\section*{Equal bond lengths behind the ratios of cubic polyhedra}

Crystal field theory assigns the tetrahedron, cube, cuboctahedron and octahedron splittings in the ratio $-4/9 : -8/9 : -1/2 : 1$. These numbers compare shells of equal ligand charge \emph{and equal metal--ligand distance}. This page drops the second condition and applies the outcome to Co$^{2+}$ in ZnO (four oxygen neighbours) against Co$^{2+}$ in MgO (six).

\subsection*{Premises and sign convention}

One d electron sits at $\mathbf r$, measured from the metal nucleus. The $N$ ligands are point charges $-Ze$ with $Z>0$, at $R\,\mathbf n_i$ with unit vectors $\mathbf n_i$. The d density lies inside the ligand shell, $r<R$, and the ligand field acts to first order within the d shell. The splitting is
\begin{equation}
\Delta = E(e)-E(t_2),
\end{equation}
with the labels $e_g$ and $t_{2g}$ where the site has an inversion centre. For Co$^{2+}$, $\Delta$ is this one-electron orbital separation, not the energy of a many-electron transition.

\subsection*{Where the distance enters}

The electron's potential energy is
\begin{equation}
V(\mathbf r)=\frac{Ze^2}{4\pi\varepsilon_0}\sum_{k=0}^{\infty}\frac{r^k}{R^{k+1}}\sum_{i=1}^{N}P_k(\mathbf n_i\cdot\hat{\mathbf r}).
\end{equation}
Between d functions, parity removes odd $k$ and angular momentum coupling removes $k>4$. The $k=0$ term shifts all five orbitals equally. The $k=2$ term vanishes, because no harmonic of degree 2 is invariant under the cubic symmetry of the shell. The splitting therefore comes from $k=4$ and carries the factor $1/R^5$.

Degree 4 contains one cubic invariant, up to a factor:
\begin{equation}
C(\mathbf n)=n_x^4+n_y^4+n_z^4-\tfrac35 .
\end{equation}
Averaging $P_4(\mathbf n_i\cdot\hat{\mathbf r})$ over the 48 symmetry operations of the cube leaves the ligand sum unchanged. This holds for the tetrahedron too, since $P_4$ is even. The average is invariant in both vectors, so it equals $B\,C(\mathbf n_i)\,C(\hat{\mathbf r})$. To find $B$, put both vectors along $z$. Two of the six images of $z$ give $P_4(\pm1)=1$ and four give $P_4(0)=3/8$, so the average is $7/12$. With $C(\hat{\mathbf z})=2/5$ this yields $B=175/48$, and
\begin{equation}
\sum_i P_4(\mathbf n_i\cdot\hat{\mathbf r})=\frac{175}{48}\,S\,C(\hat{\mathbf r}),\qquad S=\sum_i C(\mathbf n_i).
\end{equation}

Next, average $C(\hat{\mathbf r})$ over the orbitals. For $d_{z^2}$ the azimuthal average of $C$ is $\tfrac25P_4(u)$ with $u=\cos\theta$, so
\begin{equation}
\langle C\rangle_e=\frac25\cdot\frac52\int_{-1}^{1}P_2(u)^2P_4(u)\,du=\frac25\cdot\frac27=\frac{4}{35}.
\end{equation}
The five d densities add up to a spherical one, hence $2\langle C\rangle_e+3\langle C\rangle_{t_2}=0$ and $\langle C\rangle_{t_2}=-8/105$. The difference is $4/21$, which gives
\begin{equation}
\Delta=\frac{25}{36}\,S\,\frac{Ze^2}{4\pi\varepsilon_0}\,\frac{\langle r^4\rangle}{R^5}.
\end{equation}

The geometric sums are as follows.

\begin{center}
\begin{tabular}{lccc}
Shell & $N$ & $S$ & $S/S_{\mathrm{oct}}$\\ \hline
Tetrahedron & 4 & $-16/15$ & $-4/9$\\
Cube & 8 & $-32/15$ & $-8/9$\\
Cuboctahedron & 12 & $-6/5$ & $-1/2$\\
Octahedron & 6 & $12/5$ & $1$
\end{tabular}
\end{center}

The last column equals the ratio of splittings if $Z$, $\langle r^4\rangle$ and $R$ are the same for the shells compared. The equal-distance assumption enters at this cancellation of $R^5$. It plays no part in the value of $S$.

\subsection*{The first correction}

Let the tetrahedral and octahedral shells have distances $R_t$ and $R_o$, and keep $Z$ and $\langle r^4\rangle$ common to both. Define the relative shortening
\begin{equation}
\delta=\frac{R_o-R_t}{R_o},
\end{equation}
which is positive when the tetrahedral bonds are shorter. Then
\begin{equation}
\rho=\frac{\Delta_t}{\Delta_o}=-\frac49\left(\frac{R_o}{R_t}\right)^5=-\frac49(1-\delta)^{-5}
=-\frac49\left(1+5\delta+15\delta^2+\dots\right).
\end{equation}
The first correction to the ratio is thus $-20\delta/9$, a relative change of $5\delta$. Its sign follows from the steep distance law: shorter tetrahedral bonds strengthen the tetrahedral field and increase $|\rho|$. The same relative factor applies to the cube and the cuboctahedron when their own distances replace $R_t$.

The two splittings have equal magnitude when
\begin{equation}
\frac{R_t}{R_o}=\left(\frac49\right)^{1/5},
\end{equation}
which is 0.850. Above this value of $R_t/R_o$ the octahedral splitting is the larger one.

\subsection*{Size for Co$^{2+}$ in ZnO against MgO}

Place Co$^{2+}$ on the cation site of each host and leave the oxygen neighbours where they are. For wurtzite ZnO the compiled room-temperature lattice constants are $a=3.25$~\AA\ and $c=5.207$~\AA\ (arXiv:1206.3780). Assume that the four bonds of the site are equally long. One neighbour lies along the $c$ axis at distance $R_t$. The other three lie at lateral distance $a/\sqrt3$ and axial distance $c/2-R_t$. Equal lengths require
\begin{equation}
R_t^2=\frac{a^2}{3}+\left(\frac c2-R_t\right)^2
\quad\Longrightarrow\quad
R_t=\frac{a^2}{3c}+\frac c4 ,
\end{equation}
so $R_t=1.978$~\AA. The model takes this length and sets the four directions to those of a regular tetrahedron. For the octahedral site of MgO it uses an assumed distance $R_o=2.1$~\AA. The ratios below are therefore results of the model.

The shortening is $\delta=0.0581$. The steps from the equal-distance ratio to the full one are:

\begin{center}
\begin{tabular}{lc}
Treatment & $\Delta_t/\Delta_o$\\ \hline
Equal distances & $-0.444$\\
With the first correction & $-0.574$\\
Full fifth power & $-0.600$
\end{tabular}
\end{center}

The first correction raises the magnitude of the ratio by 29.1\%. The full factor raises it by 34.9\%, so the linear term supplies 83.3\% of the total change. The sign stays negative: $t_2$ lies above $e$ at the tetrahedral site, and $e_g$ lies above $t_{2g}$ at the octahedral one. The model's $R_t/R_o$ is 0.942, above the equal-magnitude value, so the octahedral splitting remains the larger.

The full fifth-power ratio is compared with its first correction and with the equal-distance value, each plotted in magnitude against $R_t/R_o$ with $Z$ and $\langle r^4\rangle$ common to both shells. The first correction falls increasingly below the full curve as the tetrahedral bonds shorten. At $R_t/R_o=0.850$, where the full curve reaches 1, it gives only 0.777.

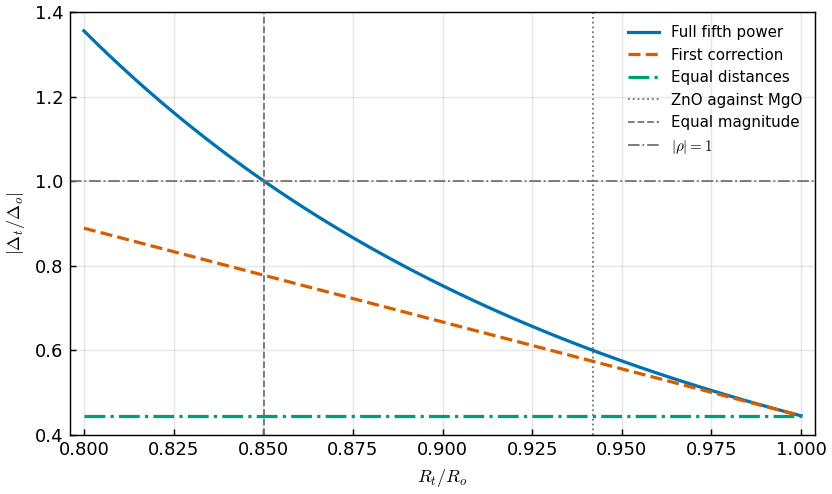

The assumed $R_o$ enters through
\begin{equation}
\frac{d\ln|\rho|}{d\ln R_o}=5 .
\end{equation}
To first order, a relative change in $R_o$ at fixed $R_t$ therefore changes $|\rho|$ by five times that relative change. If another distance $R_o'$ is adopted, multiply the full ratio by $(R_o'/R_o)^5$.

\subsection*{Using the ratio with unequal bonds}

Under the premises above, the quantity to compare between two hosts is $\Delta R^5$:
\begin{equation}
\frac{\Delta_tR_t^5}{\Delta_oR_o^5}=-\frac49 .
\end{equation}
This form separates the geometric factor from the bond length. To predict a tetrahedral splitting from an octahedral one, multiply $\Delta_o$ by $-4/9$ and then by $(R_o/R_t)^5$.